WHY THE FOUR-TERM ANGULAR BASIS NEEDS r12: 1s4f STATES OF B3+

Lecturer: For 1s4f we have L = 3 and odd parity. The result says that four angular functions suffice, with l1 + l2 = 3, provided that each is multiplied by a function f(r1, r2, r12).

Student: I don't believe "four". The repulsion 1/r12 can lift the 1s electron to a p wave and the 4f electron to a g wave. That is l1 = 1, l2 = 4, which still couples to L = 3. Where is it in your list?

Lecturer: It sits inside f, through r12. Let us find the line of the proof that puts it there, then forbid r12 and compute the energy lost. Conventions first: atomic units in formulas, a fixed nucleus of charge Z, and a nonrelativistic Hamiltonian. Write **r1**, **r2** for the position vectors, r1, r2 for their lengths, and s = **r1**·**r2**.

Student: Start with the proof, then.

Lecturer: The components of a state of total L form a symmetric traceless tensor of rank L. Contract it L times with a complex vector **e** that obeys **e**·**e** = 0. This gives a function F(**r1**, **r2**; **e**), homogeneous of degree L in **e** and unchanged when all three vectors are rotated together. The choice **e** = (1, i, 0) returns the M = L component, up to a constant. Now define

a = **e**·**r1**,  b = **e**·**r2**,  c = **e**·(**r1** × **r2**).

When **r1** and **r2** are not parallel, the vectors **r1**, **r2** and **r1** × **r2** span space. So **e** is linear in a, b, c, and F is a polynomial of degree L in them.

Student: That allows every power of c.

Lecturer: The condition **e**·**e** = 0 removes them, because the Gram determinant of **r1**, **r2**, **e** gives

c² = 2ab s − r2² a² − r1² b².

What remains is a^k b^(L−k), which makes L+1 terms, and c a^k b^(L−1−k), which makes L terms. Inverting both positions changes the sign of a and b but not of c. The first set therefore has parity (−1)^L and the second the opposite parity. For our state the first set applies: b³, ab², a²b, a³.

Student: And their coefficients?

Lecturer: They are unique. On the cone **e**·**e** = 0 the values of a and b are free and c can take either sign of its root, so p(a, b) + c q(a, b) vanishes there only if p = q = 0. A joint rotation leaves F, a, b and c unchanged, so it leaves the coefficients unchanged too. They depend on the shape of the triangle formed by the nucleus and the two electrons, and a triangle has three sides: r1, r2, r12. That is the line where the assumption enters.

Student: Show me my p–g wave there, explicitly.

Lecturer: Take

P = s b³ − (3/7) r2² ab².

It is linear in **r1**, so l1 = 1. It has degree 4 in **r2**. The Laplacian with respect to **r2** gives 6ab² on s b³ and 7/3 of that on r2² ab², so P is harmonic and l2 = 4. It is also the M = 3 component of an L = 3 state, since it is built from scalars and a, b. With s = (r1² + r2² − r12²)/2, your wave is a combination of b³ and ab², and the coefficient of b³ contains r12².

Student: So if I insist on f(r1, r2), I lose it.

Lecturer: Yes. The function a^k b^(3−k) f(r1, r2) has l1 = k and l2 = 3 − k and nothing else. You keep the pairs (0,3), (1,2), (2,1), (3,0) and lose (1,4), among others.

Student: "Among others" worries me. Why should (1,4) be the first correction?

Lecturer: Let electron 1 be the 1s electron in the full charge Z, and electron 2 the 4f electron in the screened charge ζ = Z − 1. Here Z = 5 and ζ = 4. The perturbation is V = 1/r12 − 1/r2. I take three premises: second order in V, no exchange between the two orbitals, and the dipole term of V used at all distances in its form for r2 > r1. For r2 > r1 the multipole of order n in V is proportional to r1^n / r2^(n+1), with n = 1, 2, and so on. The dipole term, n = 1, thus has the lowest power of 1/r2, and acting on 1s4f it makes l1 = 1 with l2 = 2 or 4. The pair (1,2) is kept, so (1,4) is the first loss in the order of these powers.

Student: You use the outer expansion even where electron 2 is inside electron 1.

Lecturer: That is the third premise. We can calculate how much weight that region has. In the product 1s4f it supplies 0.20 percent of the mean of r2^(−4).

Student: Next objection. The energy lost may not be a separate piece; the kept waves could readjust.

Lecturer: Not at second order. The zeroth-order Hamiltonian conserves l1 and l2, so the second-order sum splits into one sum for each pair. The functions f(r1, r2) are complete in each kept pair. The loss is the sum over the missing pairs.

Student: Then how much of the dipole term goes to (1,4)?

Lecturer: The dipole part of V is s/r2³, and the 4f orbital with M = 3 is proportional to b³ e^(−ζr2/4). Rearranging the definition of P,

s b³ = P + (3/7) r2² ab².

The first piece is (1,4), the second (1,2), and they are orthogonal. Average the squared moduli over directions. The mean of s² over the directions of **r1** is r1² r2²/3, and that of |a|² is 2r1²/3. Over the directions of **r2**, the mean of |b|⁶ is (6/7) r2² times the mean of |b|⁴. The share of the second piece is

(3/7)²(2/3) / [(1/3)(6/7)] = 3/7.

So 4/7 of the squared norm belongs to the missing pair.

Student: A share of the norm is not yet an energy.

Lecturer: Let k run over the p states of the core, continuum included, with excitation energies Δk and dipole elements zk = ⟨k|z|1s⟩. Let u be r2 times the normalised radial function of 4f, and φ = u/r2². Let X be the radial Hamiltonian for l2 = 4 in the charge ζ, minus the 4f energy. Then

E(1,4) = −(4/7) Σk |zk|² ⟨φ| 1/(Δk + X) |φ⟩.

The lowest g level has n = 5 and energy −ζ²/(2·5²), above the 4f energy −ζ²/(2·4²), so X is positive. For positive Δ and X,

1/Δ − X/Δ² ≤ 1/(Δ + X) ≤ 1/Δ,

because the left-hand gap is X²/[Δ²(Δ + X)]. Define α = 2 Σk |zk|²/Δk and β = Σk |zk|²/Δk². Then

−A ≤ E(1,4) ≤ −A + B,
A = (4/7)(α/2)⟨r2^(−4)⟩,
B = (4/7) β ⟨φ|X|φ⟩.

Student: Both α and β need an infinite sum over p states.

Lecturer: One equation replaces the sums. Solve (h − E1s) Gψ = zψ, where h is the core Hamiltonian and ψ the 1s orbital, proportional to e^(−Zr). The trial form G = z(p + qr) leads to

Z(p + 2qr) − 2q = r,

so q = 1/(2Z) and p = 1/Z². Therefore

α = 2⟨zG⟩ = 9/(2Z⁴),
β = ⟨G²⟩ = 43/(8Z⁶).

Student: And the outer electron?

Lecturer: For 4f, u is proportional to r⁴ e^(−ζr/4), so

⟨r2^(−4)⟩ = (ζ/2)⁴ 4!/8!,
⟨r2^(−6)⟩ = (ζ/2)⁶ 2!/8!.

For ⟨φ|X|φ⟩, raise l2 from 3 to 4. The centrifugal term grows by (4·5 − 3·4)/(2r2²) = 4/r2², which contributes 4⟨r2^(−6)⟩. The factor r2^(−2) in φ adds half the mean square of its derivative, which is 2⟨r2^(−6)⟩. Together,

⟨φ|X|φ⟩ = 6⟨r2^(−6)⟩.

The leading correction is

−A = −(9/7)(4!/8!) [ζ/(2Z)]⁴.

Student: Put in B3+.

Lecturer: A is 0.533 meV and B is 0.102 meV. Within the premises, leaving r12 out of f raises the energy through the (1,4) wave by an amount between 0.431 and 0.533 meV.

Student: B is 19.1 percent of A. I want a number, not an interval.

Lecturer: Then solve the (1,4) problem variationally. Take radial functions, each multiplied by its r, of the form r1^(2+i) e^(−Zr1) with i = 0, 1, 2 and r2^(2+j) e^(−ζr2/4) with j = 0, 1, 2, 3. In these twelve products the second-order energy is −0.469 meV, or −3.78 cm⁻¹. It lies between the two bounds. Its size is 3.44 × 10⁻⁵ of the zeroth-order binding energy ζ²/(2·4²) of the 4f electron.

The energy lost through the (1,4) wave is plotted against the nuclear charge Z for 1s4f, with ζ = Z − 1 and the same three premises; the vertical line marks B3+. The loss grows with Z, and so does the gap between the bounds A − B and A. The variational value stays between them over the whole range.

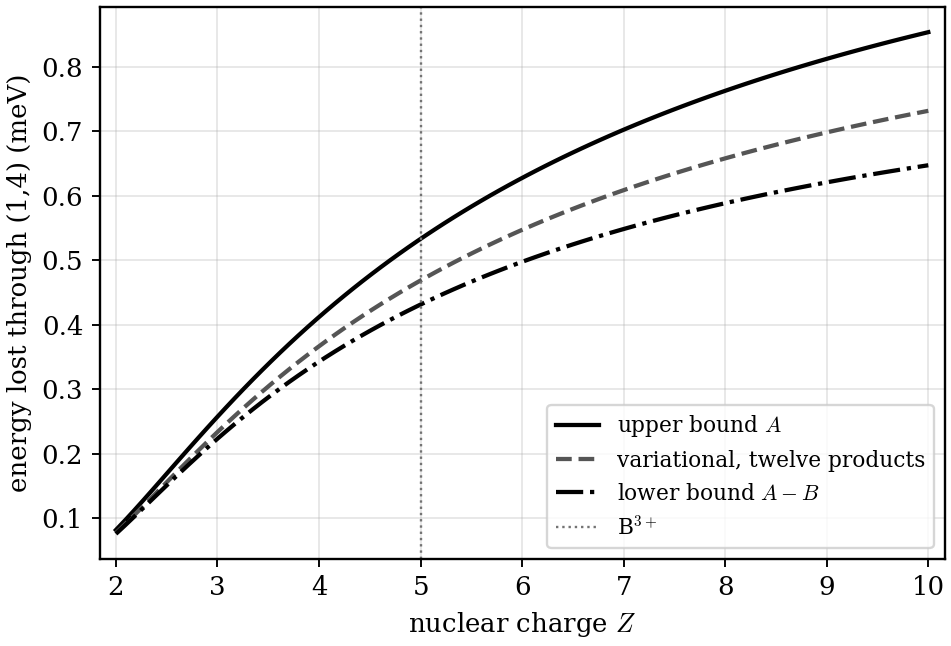

Student: Is it the same for the singlet and the triplet?

Lecturer: Under the second premise, yes. Antisymmetry adds the partner wave (4,1) with the sign that the spin requires, but the energy difference comes from the exchange terms that we left out.

Student: One last doubt. You said that r12 repairs the loss. How much r12 do I have to pay for?

Lecturer: Add to 1s4f the function

χ = −[1/Z² + r1/(2Z)] r2^(−3) P e^(−Zr1 − ζr2/4),

with the same normalisation constant as the product. Let H0 be the zeroth-order Hamiltonian and E0 its energy for 1s4f. In the second-order functional 2⟨χ|V|1s4f⟩ + ⟨χ|H0 − E0|χ⟩ the first term is twice −A and the second is A + B. The total is −A + B, our upper bound again. Since P is linear in r12², one power of r12² in the coefficient of b³, with its companion terms free of r12, recovers at least 0.431 meV.

Student: So the list has four entries because the missing waves are stored in the third side of the triangle.

Lecturer: And for the first of them you now have both the place where it is stored and its energy.